# Cold ions in the Gaussian plasma expansion

The cold-ion ion spectrum of an expanding Gaussian plasma has an energy scale $E_0$. If the ions start with a temperature $T_{i0}$, the scale at the same plasma radius becomes $E_0+T_{i0}$, and the shape of the spectrum stays the same. This page derives that shift and evaluates it for a model tin pre-pulse plasma with $Z=2$.

## Premises and conventions

Temperatures are in energy units. The ions have mass $M$ and fixed charge $Z$. Their density is

$$n(r,t)=\frac{N}{\pi^{3/2}R^3}\,e^{-r^2/R^2},$$

with $R(0)=R_0$ and $\dot R(0)=0$. The plasma is quasineutral, and the electrons keep one temperature $T_e$ in space and time. Electron inertia and heat exchange between electrons and ions are left out. Every spectrum below is taken at the moment when the radius is $R$.

## Where the assumption enters

Force balance on the electrons gives $e\mathbf{E}=-T_e\nabla\ln n_e$. With $n_e=Zn$, the force on an ion is

$$\mathbf F=Ze\mathbf E=\frac{2ZT_e}{R^2}\,\mathbf r .$$

It is linear in $\mathbf r$, so the flow $\mathbf u=\mathbf r\,\dot R/R$ preserves the Gaussian shape. The assumption $T_i=0$ is then used twice.

**In the equation of motion.** With no ion pressure, $M\ddot R=2ZT_e/R$. Multiplying by $\dot R$ and integrating gives

$$\dot R=2c_s\sqrt{\ln(R/R_0)},\qquad c_s=\sqrt{ZT_e/M}.$$

**In the step from radius to energy.** With no thermal motion, each radius has one speed, so $E=\tfrac12M\dot R^2r^2/R^2$. The factor $e^{-r^2/R^2}$ becomes $e^{-E/E_0}$, and the volume element supplies $\sqrt E$:

$$\frac{dN}{dE}=\frac{2N}{\sqrt\pi\,E_0^{3/2}}\sqrt E\,e^{-E/E_0},\qquad E_0=\tfrac12M\dot R^2=2ZT_e\ln\frac{R}{R_0}.$$

## Dropping it

Let the ions start as a Maxwellian with uniform temperature $T_{i0}$. Try a Maxwellian centred on the flow $\mathbf u$ at every later time:

$$f\propto\exp\!\left[-\frac{r^2}{R^2}-\frac{M(\mathbf v-\mathbf r\dot R/R)^2}{2T_i}\right],\qquad T_i=T_{i0}\frac{R_0^2}{R^2}.$$

Inserted into the collisionless kinetic equation with the force $\mathbf F$, this is a solution if

$$M\ddot R=\frac{2}{R}\left(ZT_e+T_{i0}\frac{R_0^2}{R^2}\right).$$

Elastic ion–ion collisions leave a local Maxwellian unchanged, so the solution also holds when they are present.

**First change: faster flow.** Integrating the equation of motion once gives

$$\tfrac12M\dot R^2=2ZT_e\ln\frac{R}{R_0}+T_{i0}\left(1-\frac{R_0^2}{R^2}\right).$$

**Second change: thermal spread.** Along one axis, the flow velocity is Gaussian over the plasma with variance $\dot R^2/2$. The thermal velocity is independent of position and has variance $T_i/M$. The variances add, so the total velocity distribution is again an isotropic Gaussian. Its energy scale is

$$E_s=\tfrac12M\dot R^2+T_i=2ZT_e\ln\frac{R}{R_0}+T_{i0}.$$

The two terms in $R_0^2/R^2$ cancel. The spectrum keeps its form, with $E_0$ replaced by

$$\boxed{E_s=E_0+T_{i0}}$$

At fixed $R$ this correction is linear in $T_{i0}$ and has no higher orders.

Energy balance explains the cancellation. The mean ion energy is $\tfrac32E_s$. The electric field supplies the mean power

$$\langle\mathbf F\cdot\mathbf v\rangle=\frac{2ZT_e}{R^2}\,\frac{\dot R}{R}\,\langle r^2\rangle=3ZT_e\frac{\dot R}{R},$$

because $\langle r^2\rangle=\tfrac32R^2$. Integration returns the same $E_s$. Ion pressure turns random energy into flow energy, and the sum of the two changes through the field alone.

## Same radius or same time?

Warm ions reach a given radius sooner. If the comparison is made at the same time, this adds a second contribution.

Define $x=R/R_0$, $s=c_st/R_0$ and $\tau=T_{i0}/(ZT_e)$. The substitution $x'=e^{u^2}$ in the integral of $dx'/(dx'/ds)$ gives

$$s=\int_0^{\sqrt{\ln x}}\frac{e^{u^2}\,du}{\sqrt{1+\tau e^{-u^2}\sinh(u^2)/u^2}} .$$

To first order in $\tau$, the time to reach $x$ falls by $\tau J$, where

$$J(x)=\frac12\int_0^{\sqrt{\ln x}}\frac{\sinh(u^2)}{u^2}\,du .$$

The cold plasma grows at the rate $dx/ds=2\sqrt{\ln x}$. At the same time, the warm plasma is therefore larger by $\delta x=2\tau J\sqrt{\ln x}$. Since $\delta(2ZT_e\ln x)=2ZT_e\,\delta x/x$, the first-order shift at equal time is

$$\delta E_s\big|_t=T_{i0}\left(1+\frac{4J\sqrt{\ln x}}{x}\right),$$

where $x$ is the cold plasma's expansion ratio.

## Size in the pre-pulse plasma

The model plasma has $Z=2$ and an ion mass of 118.7 amu. Its assumed parameters are:

- electron temperature $T_e=5$ eV
- initial ion temperature $T_{i0}=2$ eV
- initial radius $R_0=20$ µm
- expansion ratio $R/R_0=10$ for the cold plasma

The sound speed is $c_s=2.85$ km/s, and the cold plasma reaches the final radius after 29.7 ns.

| Quantity | Value |
|---|---|
| Cold-ion scale $E_0$ | 46.1 eV |
| Scale $E_s$ at the same radius | 48.1 eV |
| Relative shift at the same radius | 4.34 % |
| First-order shift at the same time | 3.11 eV |
| Relative shift at the same time | 6.75 % |

At the same radius, 1.98 eV of the shift is extra flow energy and 0.0200 eV is remaining thermal spread. Adding the final ion temperature to the cold-ion result would therefore miss most of the correction.

How does the shift at the same radius divide between flow and thermal spread as the plasma expands? The plot shows the two parts and their sum against $R/R_0$, with $T_{i0}=2$ eV held fixed. The thermal part dominates at first and the flow part takes over beyond $R/R_0=\sqrt2$, while their sum stays at $T_{i0}$ throughout.

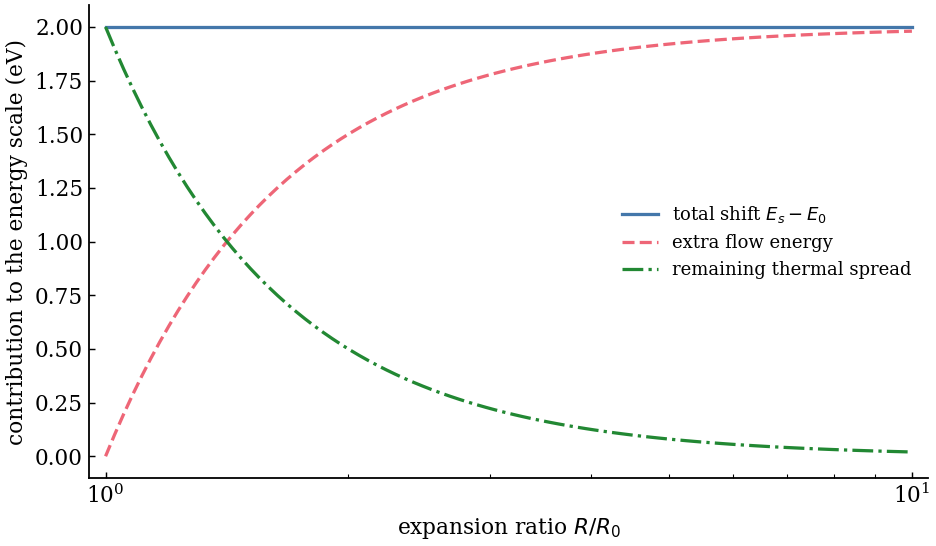

The equal-time value rests on an expansion in $\tau=0.200$. As a check, the full time integral up to the first-order radius $x+\delta x$ differs from the cold plasma's time by 0.21 %.

**Dependence on charge.** At fixed radius the relative shift is

$$\frac{T_{i0}}{E_0}=\frac{T_{i0}/T_e}{2Z\ln(R/R_0)} .$$

For a given temperature ratio and expansion ratio it varies as $1/Z$, so a low charge state makes the cold-ion assumption more costly. If the ions started at the electron temperature, the shift in this plasma would be 10.9 %.

**Dependence on ion energy.** At fixed radius and total ion number, the spectrum changes to first order by the relative amount

$$\frac{\delta(dN/dE)}{dN/dE}=\frac{T_{i0}}{E_0}\left(\frac{E}{E_0}-\frac32\right).$$

Ions are removed below the cold-ion mean energy $\tfrac32E_0$ and added above it. At $E=5E_0$, the ratio of the full warm spectrum to the cold one is 1.16. A fit of the cold-ion formula to the warm spectrum returns $E_s$. Reading that value as $2ZT_e\ln(R/R_0)$ overestimates $T_e$ by the relative shift at the same radius, here 4.34 %, when $Z$ and $R/R_0$ are known.